# The sharp depletion edge and the capacitance exponent

## Problem

A metal forms a rectifying contact to an n-type semiconductor that fills the half-space $x>0$. The donor density is $N(x)=Bx^m$, with $B>0$ and $m>-2$. The assumption under examination is the sharp depletion edge: there are no conduction electrons up to a depth $W$, and the material is neutral beyond it.

1. Derive the depletion width and the exponent with which the capacitance depends on the band bending. Identify the steps that use the sharp edge.
2. For uniform doping, $m=0$, replace the sharp edge by a Boltzmann distribution of electrons and find the capacitance.
3. Extract the first correction to the result of part 1 and bound the remainder.
4. Trace the correction to the steps identified in part 1.
5. Find its effect on the exponent and on a plot of $1/C^2$ against bias.
6. Evaluate the correction for a uniformly doped n-Si epilayer.

## Premises and conventions

The elementary charge is $q>0$. Charges $Q$ and capacitances $C$ are per unit area. Four premises hold throughout.

- **P1.** The contact is planar, and the semiconductor is treated as semi-infinite, with constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
- **P2.** The donors are fixed and fully ionised. The space charge consists of these donors and of conduction electrons of density $n(x)$; holes and traps are left out of the model.
- **P3.** The barrier at the metal does not depend on bias, and the whole bias falls across the space-charge region.
- **P4.** The capacitance is quasi-static: the electrons follow each small change of bias.

The band bending is $\psi(x)=[E_c(x)-E_c(\infty)]/q$, where $E_c$ is the conduction-band edge. It is positive in depletion and equals minus the electrostatic potential measured from the bulk. Poisson's equation therefore reads

$$\varepsilon\,\frac{d^2\psi}{dx^2}=\rho(x)=q\,[N(x)-n(x)], \tag{1}$$

with $\psi\to0$ and $x\,d\psi/dx\to0$ at large depth. By P3 the band bending at the contact is $\psi_s=\psi(0)=V_{bi}-V$, where $V_{bi}$ is the built-in potential and the bias $V$ is positive in the forward direction. The capacitance is $C=dQ/d\psi_s$, with $Q$ the charge in the semiconductor. The capacitance exponent is defined as the local logarithmic slope

$$\gamma=-\frac{d\ln C}{d\ln\psi_s}.$$

## Solution 1. The power law and where the assumption enters

**Two relations that do not use the sharp edge.** Multiply (1) by $x$ and integrate over the semiconductor. Integration by parts turns the left side into $\varepsilon\,[x\psi'-\psi]_0^\infty$. The terms at infinity vanish by the boundary conditions, and $x\psi'$ vanishes at the contact because $m>-2$. Hence

$$\psi_s=\frac1\varepsilon\int_0^\infty x\,\rho(x)\,dx. \tag{2}$$

A small change of bias changes the charge density by $\delta\rho(x)$. The charge changes by $\delta Q=\int\delta\rho\,dx$, and by (2) the band bending changes by $\delta\psi_s=\varepsilon^{-1}\int x\,\delta\rho\,dx$. Their ratio is

$$C=\frac{\varepsilon}{\bar x},\qquad \bar x=\frac{\int_0^\infty x\,\delta\rho\,dx}{\int_0^\infty\delta\rho\,dx}. \tag{3}$$

The capacitance thus measures the centroid $\bar x$ of the charge that the change of bias moves.

**First use of the sharp edge.** Put $\rho=qBx^m$ for $x<W$ and $\rho=0$ for $x>W$ in (2). The integral converges at $x=0$ for $m>-2$ and gives

$$\psi_s=\frac{qB\,W^{m+2}}{(m+2)\,\varepsilon},\qquad W=\left[\frac{(m+2)\,\varepsilon\psi_s}{qB}\right]^{1/(m+2)}. \tag{4}$$

**Second use of the sharp edge.** A change of bias moves the edge by $\delta W$ and uncovers a sheet of charge $\delta Q=qN(W)\,\delta W$ at the depth $W$. The centroid in (3) is then $\bar x=W$. With the subscript 0 marking sharp-edge results,

$$C_0=\frac{\varepsilon}{W}\propto\psi_s^{-1/(m+2)},\qquad \gamma_0=\frac1{m+2}. \tag{5}$$

The exponent is $1/2$ for uniform doping, $1/3$ for linear doping and $1$ for $m=-1$. For $-2<m\le-1$ the integral of the donor density diverges at $x=0$, but its first moment in (2) converges, so (4) remains finite. The divergent part is fixed charge and drops out of $\delta Q$, so (5) remains finite too.

For $m=0$, write $B=N$ and call the sharp-edge width $W_0$:

$$W_0=\sqrt{\frac{2\varepsilon\psi_s}{qN}},\qquad C_0=\sqrt{\frac{q\varepsilon N}{2\psi_s}}. \tag{6}$$

## Solution 2. The capacitance with Boltzmann electrons

From here on the doping is uniform, and the sharp edge is replaced by a fifth premise.

- **P5.** The electrons are non-degenerate at temperature $T$, and their quasi-Fermi level keeps its bulk value throughout the space-charge region.

With the thermal voltage $V_T=k_BT/q$, P5 gives $n=Ne^{-\psi/V_T}$. Since $\psi$ is continuous, this density is continuous too and cannot jump from $0$ to $N$ at one depth.

Introduce the reduced band bending, the Debye length and the reduced depth:

$$u=\frac{\psi}{V_T},\qquad L_D=\sqrt{\frac{\varepsilon V_T}{qN}},\qquad \xi=\frac{x}{L_D}.$$

The value of $u$ at the contact is $u_s=\psi_s/V_T>0$, and (6) becomes $W_0=L_D\sqrt{2u_s}$. Equation (1) takes the form

$$\frac{d^2u}{d\xi^2}=1-e^{-u}. \tag{7}$$

Multiply (7) by $du/d\xi$ and integrate from the bulk, where $u$ and its slope vanish:

$$\frac12\left(\frac{du}{d\xi}\right)^2=f(u),\qquad f(u)=u-1+e^{-u}. \tag{8}$$

The function $f$ is positive for $u>0$, because $f(0)=0$ and $f'(u)=1-e^{-u}>0$. The band bending falls with depth, so the negative root $du/d\xi=-\sqrt{2f}$ applies. A second integration gives the depth at which the reduced band bending has the value $u$:

$$x(u)=L_D\int_u^{u_s}\frac{dv}{\sqrt{2f(v)}}. \tag{9}$$

For small $u$, $f\simeq u^2/2$, so $u$ decays as $e^{-x/L_D}$ at large depth and meets the boundary conditions of (1).

Integrating (1) once gives $Q=-\varepsilon\psi'(0)$. With (8) and the identity $\varepsilon V_T/L_D=qNL_D$,

$$Q=qNL_D\sqrt{2f(u_s)}. \tag{10}$$

Differentiation with respect to $\psi_s=V_Tu_s$ yields the capacitance:

$$C=\frac{\varepsilon}{L_D}\,\frac{1-e^{-u_s}}{\sqrt{2\,(u_s-1+e^{-u_s})}}. \tag{11}$$

Dividing by $C_0=\varepsilon/(L_D\sqrt{2u_s})$ gives

$$\frac{C}{C_0}=\left(1-e^{-u_s}\right)\sqrt{\frac{u_s}{u_s-1+e^{-u_s}}}. \tag{12}$$

The doping and the permittivity have cancelled from (12). At a given band bending, the relative error of the sharp edge is therefore fixed by the temperature.

Two limits follow. For $u_s\to\infty$ the ratio (12) tends to $1$, which recovers (6). For $u_s\to0$ the numerator and the root in (11) both behave as $u_s$, so $C$ tends to the finite value $\varepsilon/L_D$, whereas $C_0$ diverges.

## Solution 3. The first correction and the remainder

Take $u_s>1$. Deleting $e^{-u_s}$ at both places in (11) defines

$$C_1=\frac{\varepsilon}{L_D\sqrt{2(u_s-1)}}=\sqrt{\frac{q\varepsilon N}{2\,(\psi_s-V_T)}}. \tag{13}$$

This is the sharp-edge formula (6) with $\psi_s$ replaced by $\psi_s-V_T$.

To bound what was deleted, divide (11) by (13):

$$\frac{C}{C_1}=\left(1-e^{-u_s}\right)\left(1+\frac{e^{-u_s}}{u_s-1}\right)^{-1/2}.$$

Both factors lie between $0$ and $1$, so $C<C_1$. The convex function $(1+y)^{-1/2}$ lies above its tangent $1-y/2$, and $(1-a)(1-b)>1-a-b$ for positive $a$ and $b$. Applying these two inequalities in turn gives

$$0<1-\frac{C}{C_1}<R,\qquad R=e^{-u_s}\left[1+\frac{1}{2(u_s-1)}\right]. \tag{14}$$

The bound $R$ falls faster than any power of $1/u_s$, so $C$ and $C_1$ have the same expansion in such powers. The binomial series for $C_1/C_0=(1-1/u_s)^{-1/2}$ then gives, for large $u_s$,

$$\frac{C}{C_0}=1+\frac{1}{2u_s}+\frac{3}{8u_s^2}+\dots \tag{15}$$

**The first correction is**

$$\boxed{\;\frac{C-C_0}{C_0}\simeq\frac{k_BT}{2q\psi_s}=\left(\frac{L_D}{W_0}\right)^2\;} \tag{16}$$

where the last form uses $W_0^2=2u_sL_D^2$. The correction is positive, so at large $u_s$ the sharp edge underestimates the capacitance. It is of second order in $L_D/W_0$, with no term of first order.

For a tolerance $\eta>0$, the condition $C_1/C_0=1+\eta$ is met at

$$u_\eta=\frac{(1+\eta)^2}{\eta\,(2+\eta)}. \tag{17}$$

Because $C<C_1$ and $C_1/C_0$ decreases with $u_s$, the relative excess of $C$ over $C_0$ is below $\eta$ for every $u_s>u_\eta$.

How large must the band bending be for these approximations to describe the error of the sharp edge? The plot shows the relative excess over $C_0$ from (12), (13) and (16), which depends on $u_s$ alone: the full result passes through a maximum at a few thermal voltages, then joins the curve for $C_1$ from below, and only more slowly approaches the first correction $1/(2u_s)$. The marked lines show where it falls below a tolerance of 1 %, at $u_\eta=$ 50.8.

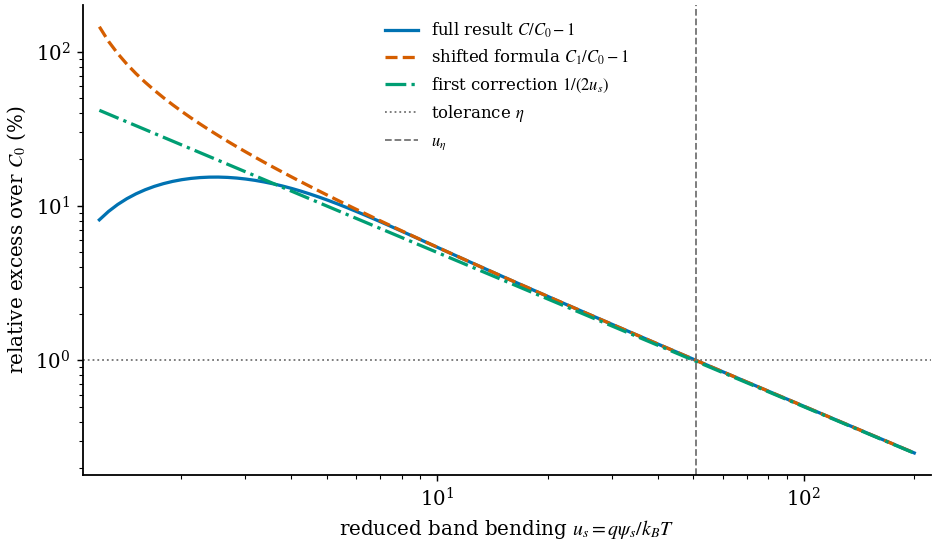

## Solution 4. The origin of the correction

**Shape of the edge.** In (9), $u_s$ appears as the upper limit and nowhere else. A change of bias therefore shifts the electron profile rigidly along $x$. For $u_s>\ln10$, the distance over which $n$ rises from $N/10$ to $9N/10$ is

$$\ell=L_D\int_{\ln(10/9)}^{\ln10}\frac{dv}{\sqrt{2f(v)}}, \tag{18}$$

and it does not depend on bias. Numerical integration gives $\ell/L_D=$ 3.45.

**The first use, revisited.** Define an equivalent sharp edge that holds the same charge as the smooth profile:

$$W_Q=\frac{Q}{qN}=L_D\sqrt{2f(u_s)}.$$

Split the charge density into a block of height $qN$ on $0<x<W_Q$ and a remainder $\Delta\rho$. For $x<W_Q$ the remainder is $-qn$, the charge of the electrons that have entered the block. For $x>W_Q$ it is $q(N-n)$, the charge of the donors left uncompensated there. By the definition of $W_Q$ the two parts cancel in total, so $\Delta\rho$ is a dipole layer.

Inserting this split in (2) gives

$$\psi_s=\frac{qNW_Q^2}{2\varepsilon}+\frac1\varepsilon\int_0^\infty x\,\Delta\rho\,dx.$$

The first term on the right equals $V_Tf(u_s)$. The potential step across the dipole layer is the rest:

$$\frac1\varepsilon\int_0^\infty x\,\Delta\rho\,dx=V_T\,[u_s-f(u_s)]=V_T\left(1-e^{-u_s}\right). \tag{19}$$

Up to the exponential term, the dipole layer takes up one thermal voltage, whatever the doping and the bias. The block is left with $\psi_s-V_T$, so it is narrower than $W_0$. Because the remainder carries no net charge, its moment contains no term proportional to the depth of the edge; this is why (16) has no term of first order in $L_D/W_0$.

**The second use, revisited.** A rigid shift of the profile by $\delta x$ into the semiconductor changes the charge density by $\delta\rho=q\,(dn/dx)\,\delta x$. The centroid in (3) is then $\bar x=\int x\,dn\big/\int dn$, with denominator $N(1-e^{-u_s})$. For the numerator, insert (9) and exchange the order of integration:

$$\int x\,dn=N\int_0^{u_s}x(u)\,e^{-u}\,du=NL_D\int_0^{u_s}\frac{1-e^{-v}}{\sqrt{2f(v)}}\,dv=NW_Q.$$

The last step holds because the integrand is the derivative of $\sqrt{2f(v)}$. Therefore

$$\bar x=\frac{W_Q}{1-e^{-u_s}}, \tag{20}$$

and $C=\varepsilon/\bar x$ reproduces (11).

By (20), placing the moved charge at the equivalent edge makes an error of relative order $e^{-u_s}$. All the powers of $1/u_s$ in (15) thus come from the first use of the assumption, which omits the dipole layer from the relation between width and band bending.

## Solution 5. The exponent and the plot of $1/C^2$

**The exponent.** Taking the logarithmic derivative of (11) gives

$$\gamma=\frac{u_s\left(1-e^{-u_s}\right)}{2\,(u_s-1+e^{-u_s})}-\frac{u_s}{e^{u_s}-1}. \tag{21}$$

This depends on $u_s$, so $C$ is no longer a pure power of $\psi_s$. The exponent tends to $0$ at flat band and to $1/2$ at large band bending. With the exponential terms deleted, as in (13), it becomes

$$\gamma_1=\frac{u_s}{2(u_s-1)}=\frac12+\frac{1}{2(u_s-1)}, \tag{22}$$

so the limit $1/2$ is approached from above, with first correction $k_BT/(2q\psi_s)$.

Interpreting the exponent through the sharp-edge law (5) assigns to the layer an apparent doping power $m_{\rm app}=1/\gamma-2$. With (22),

$$m_{\rm app}\simeq\frac{2(u_s-1)}{u_s}-2=-\frac{2k_BT}{q\psi_s}. \tag{23}$$

At large band bending, a uniform layer analysed in this way appears to have a donor density that falls with depth.

**The plot of $1/C^2$.** Squaring and inverting (13) gives

$$\frac1{C_1^2}=\frac{2\,(V_{bi}-V_T-V)}{q\varepsilon N}. \tag{24}$$

This is a straight line in $V$ with the same slope as the sharp-edge line. Its intercept on the voltage axis is $V_0=V_{bi}-V_T$, so the built-in potential is obtained by adding $V_T$ to the intercept. Equation (24) also shows that $C_1\propto(V_0-V)^{-1/2}$. The apparent power (23) therefore arises when the logarithmic slope is taken against the true band bending, and it disappears when the slope is taken against $V_0-V$.

To find what remains in the slope, define an apparent density by $d(1/C^2)/d\psi_s=2/(q\varepsilon N_{\rm app})$. Differentiating the inverse square of (11) gives

$$\frac{N}{N_{\rm app}}=\frac{1}{1-e^{-u_s}}-\frac{2f(u_s)\,e^{-u_s}}{(1-e^{-u_s})^3}\simeq1-(2u_s-3)\,e^{-u_s}, \tag{25}$$

where the last form keeps the first order in $e^{-u_s}$. The density found from the slope has no correction in powers of $1/u_s$. A density found by solving (6) for $N$, from one capacitance and the true $\psi_s$, is instead multiplied by $(C/C_0)^2\simeq1+1/u_s$.

## Solution 6. Size of the correction in an n-Si epilayer

**Data.** The epilayer has $m=0$, a donor density of 10¹⁶ cm$^{-3}$ and a thickness of 3 µm, and the temperature is 300 K. The static dielectric constant of Si is 11.7 (compiled value, Ioffe Institute). The built-in potential is an assumed parameter, 0.5 V, so the results at each bias are those of this model contact under P1 to P5.

**Scales.** The thermal voltage is 25.9 mV and the Debye length is 40.9 nm. By (18), the edge is 141 nm wide.

**Values at three biases.** The rows follow from (6), (11), (12), (14), (16), (21) and (23).

| Quantity | Forward bias | Zero bias | Reverse bias |
|---|---|---|---|
| $V$ (V) | 0.3 | 0 | −2 |
| $\psi_s$ (V) | 0.200 | 0.500 | 2.50 |
| $u_s$ | 7.74 | 19.3 | 96.7 |
| $W_0$ (nm) | 161 | 254 | 569 |
| $C_0$ (nF/cm²) | 64.42 | 40.74 | 18.22 |
| $C$ (nF/cm²) | 69.00 | 41.84 | 18.31 |
| $C/C_0-1$ (%) | 7.12 | 2.69 | 0.521 |
| First correction $1/(2u_s)$ (%) | 6.46 | 2.59 | 0.517 |
| Bound $R$ | 4.7 × 10⁻⁴ | 4.1 × 10⁻⁹ | 1.0 × 10⁻⁴² |
| Exponent $\gamma$ | 0.571 | 0.527 | 0.505 |
| $m_{\rm app}=1/\gamma-2$ | −0.247 | −0.103 | −0.0207 |
| $-2/u_s$ | −0.259 | −0.103 | −0.0207 |

At the reverse bias, (9) shows that the band bending has fallen to $V_T/100$ at a depth of 737 nm. This is less than a third of the thickness of the epilayer, so the space charge lies within the layer, as P1 requires.

**Capacitance.** The correction decreases from forward to reverse bias, and at each of the three biases the first term (16) supplies more than nine tenths of it. At zero bias the edge width $\ell$ is more than half of $W_0$, and $L_D/W_0$ is 0.161. The capacitance nevertheless changes by no more than 2.7 %, rounded to two figures, because the square of $L_D/W_0$ sets the correction.

For a tolerance of 1 %, (17) gives $u_\eta=$ 50.8, or a band bending of 1.31 V. The model contact meets this tolerance at reverse biases larger than 0.812 V.

**Extracted parameters.** A straight line through the values of $1/C^2$ from (11) at zero bias and at the reverse bias meets the voltage axis at 0.474 V. This lies 25.9 mV below the assumed built-in potential, in agreement with (24). At zero bias, the density found from the local slope exceeds $N$ by the fraction 1.4 × 10⁻⁷, by (25). The density found from the zero-bias capacitance through (6) exceeds $N$ by 5.45 %.

**Answer.** For uniform doping under P1 to P5, dropping the sharp edge replaces $\psi_s$ by $\psi_s-k_BT/q$ in the capacitance, within the bound (14). In the model epilayer at zero bias, this raises the capacitance by 2.69 % and moves the exponent from $1/2$ to 0.527, which the sharp-edge law would read as a doping power of −0.103.